Appendix: Residual column offset after digital double sampling with a two-slope ramp

1. Conventions and general statement

A column converter compares a pixel output with a ramp and records the time at which its comparator trips. Voltages are counted as depths below the starting level of the ramp, so the ramp R(t) starts from zero and increases with time. The reset level has depth x₁. Light adds the signal S > 0, and the signal level has depth x₂ = x₁ + S. The static comparator offset o is the extra depth that the ramp needs to bring the comparator to balance. It has the same value in both conversions, and so does the reset level x₁. Noise is absent, and the recorded time is a real number, without rounding to clock periods.

In conversion i (1 for reset, 2 for signal) the balance is reached at the crossing time cᵢ, defined by

R(cᵢ) = xᵢ + o.

The comparator trips after a delay tᵢ, so the recorded time is Tᵢ = cᵢ + tᵢ. The digital side knows the ramp and turns each time into the depth R(Tᵢ). Digital double sampling reports the difference

D = R(T₂) − R(T₁).

Let mᵢ = [R(Tᵢ) − R(cᵢ)]/tᵢ be the mean ramp slope during the delay. Then R(Tᵢ) = xᵢ + o + mᵢtᵢ, and subtraction gives

D = S + m₂t₂ − m₁t₁.

The residual error E = D − S is therefore

E = m₂t₂ − m₁t₁.   (1)

If the ramp has the constant slope sᵢ throughout delay i, then mᵢ = sᵢ and

E = s₂t₂ − s₁t₁.   (2)

The offset o has dropped out of the difference of depths. The error (2) vanishes if and only if the two slope-delay products are equal. Equal delays do not suffice when the slopes differ: with t₂ = t₁ the error is (s₂ − s₁)t₁.

The conversion from time to depth must come before the subtraction. Suppose that the two conversions used separate ramps of slopes s₁ and s₂, both starting from zero. The difference of the recorded times would then contain o(1/s₂ − 1/s₁), which is nonzero for o ≠ 0 and s₂ ≠ s₁.

2. The model: two ramp segments and one comparator variable

The ramp has slope s up to the knee time t_K and slope rs afterwards:

R(t) = st for t ≤ t_K,
R(t) = st_K + rs(t − t_K) for t > t_K.

Here r = 4, so bright pixels are converted on a segment four times as steep. The reset conversion runs on the first segment, including its delay.

The comparator has one internal variable y. A clamp holds y at zero until the balance is reached. From then on y integrates the overdrive v = R(t) − x − o,

dy/dt = kv,

and the comparator trips at y = y₀. The rate k and the threshold y₀ are constants of the column.

At the trip the overdrive is R(T) − x − o = R(T) − R(c). This is the excess depth mt of equation (1). The residual is thus the difference of the two trip overdrives,

E = v₂ − v₁.   (3)

The trip overdrive follows without first finding the delay. Since dv/dt = R′ and dy/dt = kv, one has v dv = (R′/k) dy for v > 0. Integration from balance to trip, with v = 0 at y = 0, gives

v² = 2 ∫₀^y₀ (R′/k) dy.   (4)

3. Closed solution away from the knee

On the first segment R′ = s, and (4) gives v₁ = √(2sy₀/k). The overdrive grows as st, so the delay is

t₁ = v₁/s = √(2y₀/(ks)).

On the steep segment R′ = rs, hence

v₂ = √r · v₁ and t₂ = v₂/(rs) = t₁/√r.

The steeper ramp shortens the delay by √r, while the slope is larger by r. The slope-delay product therefore grows by √r, and the residual of a bright pixel is

E = (√r − 1)st₁ = (√r − 1)√(2sy₀/k).   (5)

This is equation (2) with s₁ = s, s₂ = rs and t₂ = t₁/√r. For r = 4 the delay is halved, the product is doubled, and the residual equals one full reset product st₁. A delay independent of slope would give (r − 1)st₁, which is three times st₁.

A dark pixel whose signal conversion trips before the knee has s₂ = s and t₂ = t₁. Its residual is zero. The error in one column is consequently a step between dark and bright pixels, and subtracting one constant from all pixels of the column cannot remove it from both groups.

For two columns A and B with rates k_A and k_B and a common threshold, the bright-pixel residuals differ by

E_B − E_A = (√r − 1)√(2sy₀)(1/√k_B − 1/√k_A).   (6)

This is the column-to-column part of the error. It contains the mismatch of the rates and no static offset.

4. Closed solution at the knee

A third case arises when the ramp crosses the signal level before the knee but the comparator trips after it. Let u = t_K − c₂ be the time from crossing to knee, with 0 < u < t₁. During this time y rises to ksu²/2. The rest of the way to y₀ = kst₁²/2 is covered on the steep segment. Equation (4) splits into two parts:

v₂² = 2(s/k)(ksu²/2) + 2(rs/k)(kst₁²/2 − ksu²/2)
    = s²[rt₁² − (r − 1)u²].

The residual is

E = s{√[rt₁² − (r − 1)u²] − t₁}.   (7)

At u = t₁ it is zero, and at u = 0 it equals (5). The three cases join continuously.

The delay in this case is the time u before the knee plus the time in which the overdrive climbs from su to v₂ at slope rs:

t₂ = u + (v₂ − su)/(rs).

The mean slope is m₂ = v₂/t₂, and m₂t₂ − st₁ reproduces (7), as equation (1) requires. Using the slope rs at the instant of the trip in equation (2) would instead give the product rst₂ = v₂ + (r − 1)su. That is too large by (r − 1)su, because the ramp had the smaller slope s during the time u.

The crossing time depends on the static offset through su = st_K − x₁ − S − o. With z = u/t₁, differentiation of (7) gives

∂E/∂o = ∂E/∂S = (r − 1)z/√[r − (r − 1)z²].   (8)

The static offset thus re-enters the residual for signals in the interval

st_K − x₁ − o − st₁ < S < st_K − x₁ − o,   (9)

whose width is st₁. Outside this interval the derivative with respect to o is zero, apart from the two end points, where (8) applies from one side or the other.

The same derivative fixes the local conversion gain dD/dS = 1 + ∂E/∂S. As the signal enters the interval from below, z starts at 1 and the gain jumps from 1 to r. It then falls continuously to 1 at z = 0. The area under the excess gain is the step height:

st₁ ∫₀¹ (r − 1)z/√[r − (r − 1)z²] dz = (√r − 1)st₁.

5. Numbers for two columns

The first ramp segment has slope s = 0.1 mV/ns and ends at t_K = 2000 ns, where the ramp depth is 200 mV. The reset depth is x₁ = 40 mV. The comparators have an assumed threshold y₀ = 500 mV and assumed rates k_A = 1 ns⁻¹ and k_B = 0.9 ns⁻¹. Their assumed static offsets are o_A = 15 mV and o_B = 7 mV. All results in this and the following section belong to this model system.

Quantity                       Column A        Column B
Reset delay t₁ (ns)            100             105
Delay on steep segment (ns)    50            52.7
Reset product st₁ (mV)         10            10.5
Steep product rst₂ (mV)        20            21.1
Interval (9), lower end (mV)   135             142
Interval (9), upper end (mV)   145             153

Three signals are converted in both columns. The first trips before the knee, the second lies in interval (9) of column A and below that of column B, and the third crosses on the steep segment.

True S (mV)   D in column A (mV)   D in column B (mV)
60            60.000               60.000
140           148.03               140.00
400           410.00               410.54

For the first signal both residuals vanish, although the static offsets differ by 8 mV and the delays differ as well. Equal products within each column are sufficient; the columns need not match each other.

For the third signal the residuals are 10 mV and 10.5 mV. They agree with s₂t₂ − s₁t₁ from the first table. The difference between the columns is 0.541 mV, as given by (6).

For the second signal column A crosses its level u = 50 ns before the knee. Its delay is 82.6 ns, the mean slope during this delay is 0.218 mV/ns, and the product is 18.0 mV. Subtraction of the reset product leaves a residual of 8.03 mV. Column B crosses 130 ns before the knee, which is longer than its delay, so its residual is zero. The two columns now differ by the whole residual of column A, which exceeds their difference for the bright signal. By equation (8), a change of o_A by a small amount changes this residual by 0.832 times that amount.

The plot below shows the residual E against the true signal S for both columns, with the reset depth held at x₁ = 40 mV, the static offsets at o_A = 15 mV and o_B = 7 mV, and the ramp and comparator rates as given above. In each column the residual climbs from zero to its bright-pixel value within interval (9), steeply at first and then levelling off. Column B makes this climb at higher signals, and the columns differ most where its residual begins to rise.

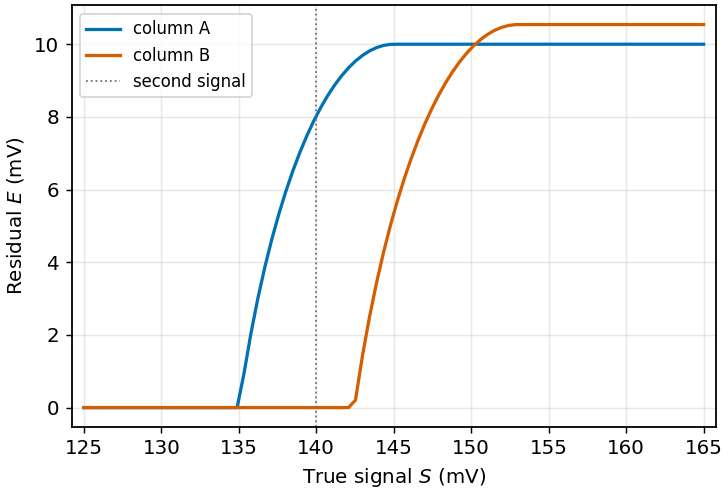

6. Two ways to equalise the products

The first way adds a second reset conversion on a ramp of constant slope rs that starts from zero. Its trip overdrive is √r · v₁, by equation (4). If this reset result is subtracted from each signal conversion that trips after the knee, a level crossed on the steep segment has equal products in both terms, and its residual vanishes. In interval (9) the products remain unequal, and the residual becomes

E′ = s{√[rt₁² − (r − 1)u²] − √r · t₁}.

It runs from −(√r − 1)st₁ just inside the lower end of the interval to zero at the upper end. For the second signal in column A it is −1.97 mV.

The second way keeps one reset conversion and raises the comparator rate from k to rk at the knee. Then R′/k has the same value s/k on both segments. Equation (4) gives

v₂² = 2(s/k)y₀ = v₁²

for a crossing before the knee as well as after it. The residual vanishes for every signal, and the static offset does not return in interval (9). On the steep segment the delay is now t₁/r, so the slope-delay products are equal, as equation (2) demands.

A fixed latency t₀ between the comparator trip and the stopping of the counter separates the two ways. It adds t₀ to each delay. For a bright pixel with one reset conversion and unchanged rate k, the products are rs(t₁/√r + t₀) and s(t₁ + t₀), and the residual becomes

E = (√r − 1)st₁ + (r − 1)st₀.   (10)

With an assumed latency of 5 ns, the second term contributes 1.50 mV and raises the bright-pixel residual of column A to 11.5 mV. Raising the rate at the knee removes the first term of (10) and leaves the second. The steep reset conversion contains the same latency at the same slope as the bright signal conversion, so it removes both terms.

7. Comparison with the general statement

The model realises each part of the general statement with one comparator variable and two slopes. The static offset cancels when each delay lies within one ramp segment. The remaining error is then s₂t₂ − s₁t₁, with value (√r − 1)st₁ for a bright pixel and zero for a dark one. For constant k and r > 1 the bright-pixel products are unequal, and their difference is positive. When the delay contains the knee, the product s₂t₂ is replaced by the ramp rise during the delay, m₂t₂, and the condition for zero error becomes m₂t₂ = m₁t₁.

These results rest on a reset level and an offset that stay the same between conversions, a ramp known to the digital side, a reset conversion that trips before the knee, and a comparator that starts each integration from its clamp.